# How does a staircase of atomic steps reduce the valley splitting of a dot?

**Question.** My silicon wafer is miscut by 2 degrees, and the electron in my quantum dot has a density proportional to $e^{-x^2/l^2}$ along the miscut direction, with $l$ = 10 nm. I model the interface as regular terraces of width $w$. Each step adds a phase $\theta$ to the coupling between the two valleys. If the phase wound uniformly with $x$, I would expect its average over the dot to be a Gaussian in $\theta l/w$. But it winds in jumps. Do the jumps change the Gaussian, multiply it, or add further terms? And what is left of the valley splitting in my case?

---

**Answer.** They multiply it and add further terms. Let $E_0$ be the splitting on a flat interface. The part of the coupling that winds like a smooth tilt contributes

$$
\frac{E_v}{E_0}\;\to\;\left|\frac{\sin(\theta/2)}{\theta/2}\right|\exp\!\left(-\frac{\theta^2l^2}{4w^2}\right),
$$

and each further harmonic has the same form with $\theta$ replaced by $\theta+2\pi n$, where $n$ is a nonzero integer. The harmonics add as complex amplitudes, and the modulus is taken at the end.

## Premises

1. The low-energy space is spanned by two valley states, $e^{\pm ik_0z}$ times one common real envelope. They are treated as orthonormal, the periodic parts of the Bloch functions are replaced by constants, and higher orbitals are left out.
2. The two valleys have equal diagonal energies, and the confining potential alone couples them.
3. The interface height is $h\,m(x)$, with $m(x)=\lfloor (x-x_s)/w\rfloor$. The steps are straight, run along $y$, and lie at $x_s+jw$ for all integers $j$. The dot is centred at $x=0$.
4. Above each terrace, the potential and the vertical density are those of the flat interface, displaced rigidly by the terrace height. For the coupling element the density is therefore $\rho(x)\,g(y)\,\varphi^2(z-hm(x))$ and the potential is $U(z-hm(x))$. Here $g$ and $\varphi^2$ are normalised to one, and
$$
\rho(x)=\frac{1}{l\sqrt\pi}\,e^{-x^2/l^2}.
$$

## Step 1: from coupling to splitting

In the basis of the two valley states the Hamiltonian is

$$
H=\begin{pmatrix}\varepsilon&\Delta\\ \Delta^*&\varepsilon\end{pmatrix}.
$$

Its characteristic equation is $(\varepsilon-E)^2=|\Delta|^2$, so the levels are $\varepsilon\pm|\Delta|$ and the valley splitting is $E_v=2|\Delta|$. The phase of $\Delta$ does not enter the splitting of a dot on one terrace. It matters as soon as contributions with different phases are added.

## Step 2: the phase of one step

The product of $e^{-ik_0z}$ from the bra and $e^{-ik_0z}$ from the ket gives $e^{-2ik_0z}$. On the terrace with index $m$, the vertical integral is

$$
\int U(z-hm)\,\varphi^2(z-hm)\,e^{-2ik_0z}\,dz .
$$

Substitute $z=z'+hm$. The integral becomes $e^{-2ik_0hm}\Delta_0$, where

$$
\Delta_0=\int U(z')\,\varphi^2(z')\,e^{-2ik_0z'}\,dz'
$$

is the coupling at a flat interface. Each step thus contributes the phase

$$
\theta=2k_0h .
$$

Integrating over $y$ gives one, and the full coupling is $\Delta=\Delta_0F$ with

$$
F=\int_{-\infty}^{\infty}\rho(x)\,e^{-i\theta m(x)}\,dx,\qquad \frac{E_v}{E_0}=|F| .
$$

If the staircase descends instead of rising, $h$ changes sign and $F$ becomes $F^*$. The splitting is the same.

## Step 3: split the staircase into plane waves

Write $u=(x-x_s)/w$ and $\{u\}=u-\lfloor u\rfloor$. Then

$$
e^{-i\theta\lfloor u\rfloor}=e^{-i\theta u}\,e^{i\theta\{u\}} .
$$

The first factor is the phase of a smooth tilt. The second has period one in $u$, so it has a Fourier series $\sum_n c_ne^{-2\pi inu}$. With $\beta_n=\theta+2\pi n$, its coefficients are

$$
c_n=\int_0^1e^{i\theta s}e^{2\pi ins}\,ds=\int_0^1e^{i\beta_ns}\,ds
=\frac{e^{i\beta_n}-1}{i\beta_n}
=e^{i\beta_n/2}\,\frac{\sin(\beta_n/2)}{\beta_n/2}.
$$

If $\beta_n=0$, the fraction is read as its limit, one.

Adding $2\pi n$ to $\theta$ multiplies both $e^{i\theta/2}$ and $\sin(\theta/2)$ by $(-1)^n$. The two signs cancel, which leaves

$$
c_n=e^{i\theta/2}\,\frac{\sin(\theta/2)}{\beta_n/2}\qquad(\beta_n\neq0).
$$

The staircase phase is therefore

$$
e^{-i\theta m(x)}=\sum_{n=-\infty}^{\infty}c_n\,e^{-i\beta_n(x-x_s)/w}
$$

at every $x$ that is not a step edge.

## Step 4: average each plane wave over the dot

For a wavenumber $q$, complete the square:

$$
-\frac{x^2}{l^2}-iqx=-\frac{1}{l^2}\left(x+\frac{iql^2}{2}\right)^2-\frac{q^2l^2}{4}.
$$

The integrand is entire and decays at both ends of the strip between the shifted line and the real axis. Cauchy's theorem thus allows the line to be moved back to the real axis, where the Gaussian integrates to $l\sqrt\pi$. Hence

$$
\int_{-\infty}^{\infty}\rho(x)\,e^{-iqx}\,dx=e^{-q^2l^2/4}.
$$

The series may be integrated term by term. The periodic factor has bounded variation over one period, so its symmetric partial sums are uniformly bounded and converge away from the step edges. The edges have measure zero, $\rho$ is integrable, and dominated convergence applies.

Setting $q=\beta_n/w$ gives

$$
F=\sum_{n=-\infty}^{\infty}c_n\,e^{i\beta_nx_s/w}\,e^{-\beta_n^2l^2/(4w^2)} .
$$

## Step 5: the splitting

The phases $e^{i\theta/2}$ and $e^{i\theta x_s/w}$ are common to all terms and drop out of the modulus. For $\theta$ that is not a multiple of $2\pi$,

$$
\boxed{\;\frac{E_v}{E_0}=\left|\sum_{n=-\infty}^{\infty}A_n\,e^{2\pi inx_s/w}\right|,\qquad
A_n=\frac{\sin(\theta/2)}{(\theta+2\pi n)/2}\,\exp\!\left[-\frac{(\theta+2\pi n)^2l^2}{4w^2}\right]\;}
$$

The term $n=0$ is the smooth-tilt harmonic, and $|A_0|$ is the factor stated at the top. By the triangle inequality, using it alone changes $E_v/E_0$ by at most $\sum_{n\ne0}|A_n|$.

The exponent of $A_0$ has a simpler form. For a miscut angle $\alpha$, the geometry of one terrace gives $h=w\tan\alpha$, so $\theta/w=2k_0\tan\alpha$ and

$$
\frac{\theta^2l^2}{4w^2}=(k_0l\tan\alpha)^2 .
$$

At fixed $\alpha$, this Gaussian does not depend on the step height. A smooth plane of the same tilt has the phase $e^{-2ik_0x\tan\alpha}$, and Step 4 gives it this same Gaussian with no prefactor. The prefactor $\sin(\theta/2)/(\theta/2)$ and the harmonics with $n\neq0$ come from the terraces.

## Step 6: which harmonic leads

All $A_n$ share the numerator $\sin(\theta/2)$, and the rest of $|A_n|$ falls as $|\beta_n|$ grows. The largest harmonic is thus the one with the smallest $|\theta+2\pi n|$. For $0<\theta<\pi$ this is $n=0$, followed by $n=-1$ with $|\beta_{-1}|=2\pi-\theta$. Since $(2\pi-\theta)^2-\theta^2=4\pi(\pi-\theta)$, their ratio is

$$
r=\left|\frac{A_{-1}}{A_0}\right|=\frac{\theta}{2\pi-\theta}\,\exp\!\left[-\frac{\pi(\pi-\theta)\,l^2}{w^2}\right].
$$

$A_{-1}$ and $A_0$ have opposite signs. With these two terms alone, $E_v/E_0$ is $|A_0|(1-r)$ when a step lies under the dot centre ($x_s=0$), and $|A_0|(1+r)$ when a terrace is centred there ($x_s=w/2$).

## Three checks

- **$\theta=2\pi$.** Every terrace has the same phase factor, so $F=1$. In the series of Step 4, the term $n=-1$ has $\beta_n=0$ and modulus one, and every other $c_n$ vanishes.
- **$\theta=\pi$, $x_s=0$.** The phase factor alternates between $+1$ and $-1$ and is odd about the dot centre, so $F=0$. In the series, $\beta_{-1-n}=-\beta_n$, and the terms $n$ and $-1-n$ cancel in pairs.
- **$l\to0$, $x_s=0$.** Half the density lies on each side of one step, so $|F|=|1+e^{i\theta}|/2=|\cos(\theta/2)|$. The smooth-tilt harmonic alone would give $|\sin(\theta/2)/(\theta/2)|$. In this limit the other harmonics have to be kept.

## Your wafer and dot

The miscut is 2 degrees and $l$ = 10 nm. The remaining inputs are assumed parameters of a model crystal: a lattice constant $a$ = 0.54 nm, a valley wavenumber $k_0$ equal to 0.85 times $2\pi/a$, steps of height $h=a/4$, and a flat-interface splitting $E_0$ = 0.2 meV. The results below are those of this model.

The step height is 0.135 nm, which gives terraces of width $w=h/\tan\alpha$ = 3.87 nm and $l/w$ = 2.59. The phase per step is $\theta=2k_0h$ = 2.67 rad. This is below $\pi$, so $n=0$ leads. Its terrace prefactor is 0.728 and its Gaussian is 6.60 × 10⁻⁶. The three harmonics with $n=0,\pm1$ are:

| $n$ | $(\theta+2\pi n)/\pi$ | size of $A_n$ |
|---|---|---|
| $0$ | 0.850 | 4.81 × 10⁻⁶ |
| $-1$ | −1.15 | 1.77 × 10⁻¹⁰ |
| $1$ | 2.85 | 1.25 × 10⁻⁵⁹ |

The average can also be taken without a Fourier series, by adding the density on each terrace with its phase:

$$
F=\sum_{m=-\infty}^{\infty}\frac{e^{-i\theta m}}{2}\left[\operatorname{erf}\frac{x_s+(m+1)w}{l}-\operatorname{erf}\frac{x_s+mw}{l}\right].
$$

For a step or a terrace centre at $x=0$, terraces at equal distances on the two sides carry equal density. Pairing them and dropping the common phase leaves

$$
|F|=\left|\sum_{m=0}^{\infty}\cos\!\left[\theta\left(m+\tfrac12\right)\right]\left[\operatorname{erf}\frac{(m+1)w}{l}-\operatorname{erf}\frac{mw}{l}\right]\right|\qquad(x_s=0),
$$

$$
|F|=\left|\operatorname{erf}\frac{w}{2l}+\sum_{m=1}^{\infty}\cos(\theta m)\left[\operatorname{erf}\frac{(m+\frac12)w}{l}-\operatorname{erf}\frac{(m-\frac12)w}{l}\right]\right|\qquad(x_s=w/2).
$$

These sums give $|F|$ = 4.80720 × 10⁻⁶ with a step under the dot centre and 4.80756 × 10⁻⁶ with a terrace centred there. They agree with $|A_0|(1\mp r)$ for $r$ = 3.69 × 10⁻⁵.

$E_v/E_0$ is plotted against the dot size $l$, with the miscut fixed at 2 degrees, the terrace width at 3.87 nm and the phase per step at 2.67 rad. In dots much smaller than a terrace, the splitting depends strongly on where the steps lie. As $l$ grows beyond $w$, the two full sums close on the smooth-tilt harmonic, which stays below the Gaussian by the constant factor 0.728.

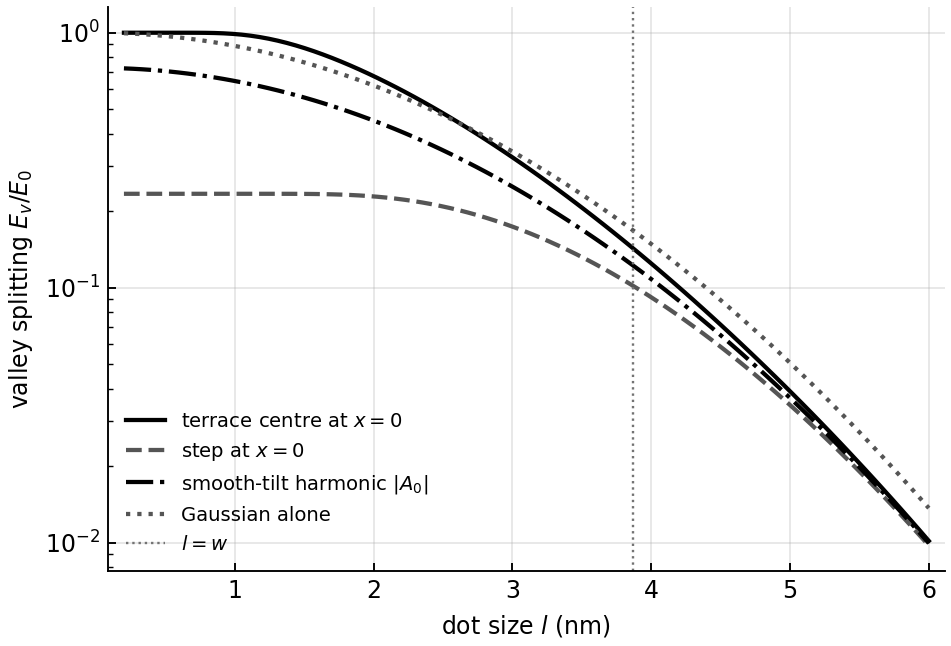

The smooth-tilt harmonic therefore leaves a valley splitting of $E_0|A_0|$ = 9.61 × 10⁻¹⁰ eV out of the assumed 0.2 meV.